## Logarithmic thickness-loss law for electron flood exposure

### Problem

A uniform flood of electrons with landing energy $E=$ 15 eV strikes a model film of hydrogen silsesquioxane of thickness $d=$ 7 nm at normal incidence. The landing energy is the kinetic energy just outside the surface. Depth $z$ is measured from the surface into the film, and $Q$ is the magnitude of the incident charge per unit area. The converted depth $t$ is read after each of four exposures of identical, fresh films. The readings are constructed for this exercise.

| Exposure | $Q$ (C/m²) | $t$ (nm) |
|---|---|---|
| 1 | 0.5 | 1.5 |
| 2 | 1 | 2.7 |
| 3 | 2 | 4.2 |
| 4 | 4 | 5.5 |

The model has these premises:

- The deposited energy per unit volume is proportional to $Q$ and falls as $e^{-z/L}$. Neither the substrate nor the progress of conversion changes this profile.
- Each incident electron deposits on average the energy $fE$, integrated over all depths including the substrate, with an assumed fraction $f=$ 0.8.
- The resist converts where the deposited energy density reaches a fixed threshold $D_c$, and conversion leaves the volume unchanged.
- Charging does not alter the landing energy.
- The depth readings have independent errors with an assumed standard deviation $\sigma=$ 0.1 nm. The charge doses are taken as free of error.

Find (a) the decay length $L$ and its standard error, (b) the threshold charge dose $Q_0$ at the surface, (c) the threshold energy density $D_c$, and (d) the charge dose $Q_d$ that converts the whole film.

### Solution

**The law.** The number of incident electrons per unit area is $Q/e$, where $e$ is the elementary charge. Write the deposited energy density as $D(z)=A\,e^{-z/L}$. Its integral over depth must equal the deposited energy per unit area:

$$\int_0^\infty A\,e^{-z/L}\,dz = AL = \frac{Q}{e}\,fE .$$

Hence

$$D(z)=\frac{fE\,Q}{eL}\,e^{-z/L}.$$

The surface reaches the threshold when $D(0)=D_c$, which defines

$$Q_0=\frac{eL\,D_c}{fE}.$$

In terms of this dose, $D(z)=D_c\,(Q/Q_0)\,e^{-z/L}$. Since $D$ decreases with depth, the converted region extends from the surface to the depth where $D(t)=D_c$:

$$t=L\ln\frac{Q}{Q_0},\qquad Q_0\le Q\le Q_0e^{d/L}.$$

Below this interval $t=0$; above it $t=d$. The unconverted thickness is $d-t$, so $t$ is also the loss of unconverted thickness.

The slope $dt/d\ln Q=L$ contains neither $f$, $E$ nor $D_c$. It measures the decay length of the deposited energy. This length equals the attenuation length of the electron flux if the energy deposited per unit volume is proportional to the local flux, with a factor independent of depth.

**(a) Decay length.** With the reference dose $Q_r=$ 1 C/m² and $x_i=\ln(Q_i/Q_r)$, the law becomes a straight line:

$$t_i=Lx_i+b,\qquad b=L\ln\frac{Q_r}{Q_0}.$$

Minimising $\sum_i(t_i-Lx_i-b)^2$ with respect to $b$ gives $b=\bar t-L\bar x$, where bars denote means. Minimising with respect to $L$ then gives

$$L=\frac{\sum_i(x_i-\bar x)\,t_i}{S},\qquad S=\sum_i(x_i-\bar x)^2 .$$

The numerator is 4.68 nm and $S=$ 2.40, so

$L=$ 1.95 nm.

Because $L$ is linear in the readings, its variance is $\sum_i[(x_i-\bar x)/S]^2\sigma^2=\sigma^2/S$. The standard error is therefore $\sigma/\sqrt S=$ 0.065 nm.

**(b) Surface threshold.** The means are $\bar t=$ 3.48 nm and $\bar x=$ 0.347, which give $b=$ 2.80 nm. Solving the definition of $b$ for the threshold dose gives

$$Q_0=Q_r\,e^{-b/L},$$

so $Q_0=$ 0.237 C/m². This is below all four applied doses, and the fitted depths are below $d$, as the logarithmic law requires.

**(c) Threshold energy density.** The dose $Q_0$ corresponds to $Q_0/e=$ 1.48 electrons per nm². Each deposits $fE=$ 12 eV. From the definition of $Q_0$,

$$D_c=\frac{fE}{L}\,\frac{Q_0}{e},$$

so $D_c=$ 9.13 eV/nm³. This value is proportional to the assumed $f$, whereas $L$ and $Q_0$ do not depend on it.

**(d) Full conversion.** Setting $t=d$ gives

$$Q_d=Q_0\,e^{d/L}.$$

With $d/L=$ 3.59, the required dose is $Q_d=$ 8.64 C/m². Each doubling of the charge dose within the logarithmic range adds $L\ln2=$ 1.35 nm to the converted depth.

The four constructed readings lie close to the fitted law, which is plotted as converted depth against charge dose for the film of thickness $d=$ 7 nm at the landing energy $E=$ 15 eV. On the logarithmic dose axis the law is a straight line between $Q_0$ and $Q_d$; below this range $t=0$, and above it $t=d$. All four readings fall on the sloping part, so $Q_0$ and $Q_d$ are both extrapolations.

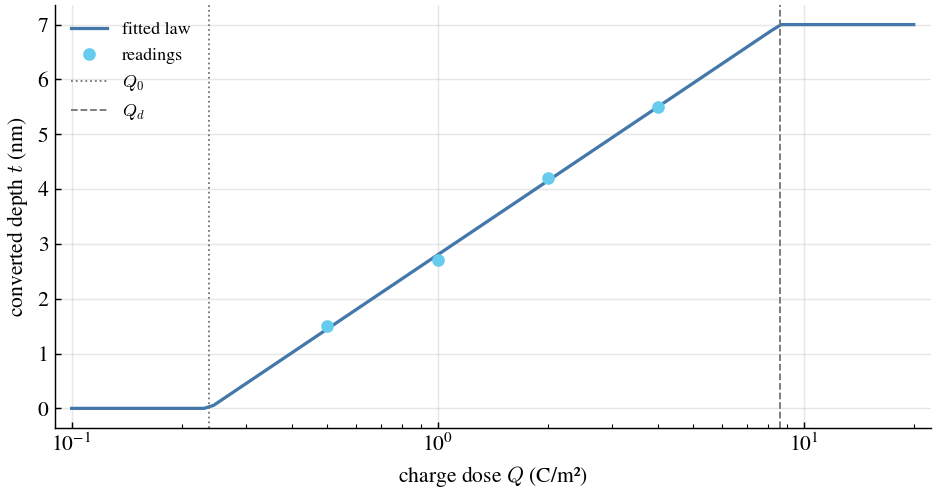

### Results

| Quantity | Value for the model film |
|---|---|
| $L$ | 1.95 nm, standard error 0.065 nm |
| $Q_0$ | 0.237 C/m² |
| $D_c$ | 9.13 eV/nm³ |
| $Q_d$ | 8.64 C/m² |

These values follow from the constructed readings and the assumed parameters; they are not measured properties of hydrogen silsesquioxane.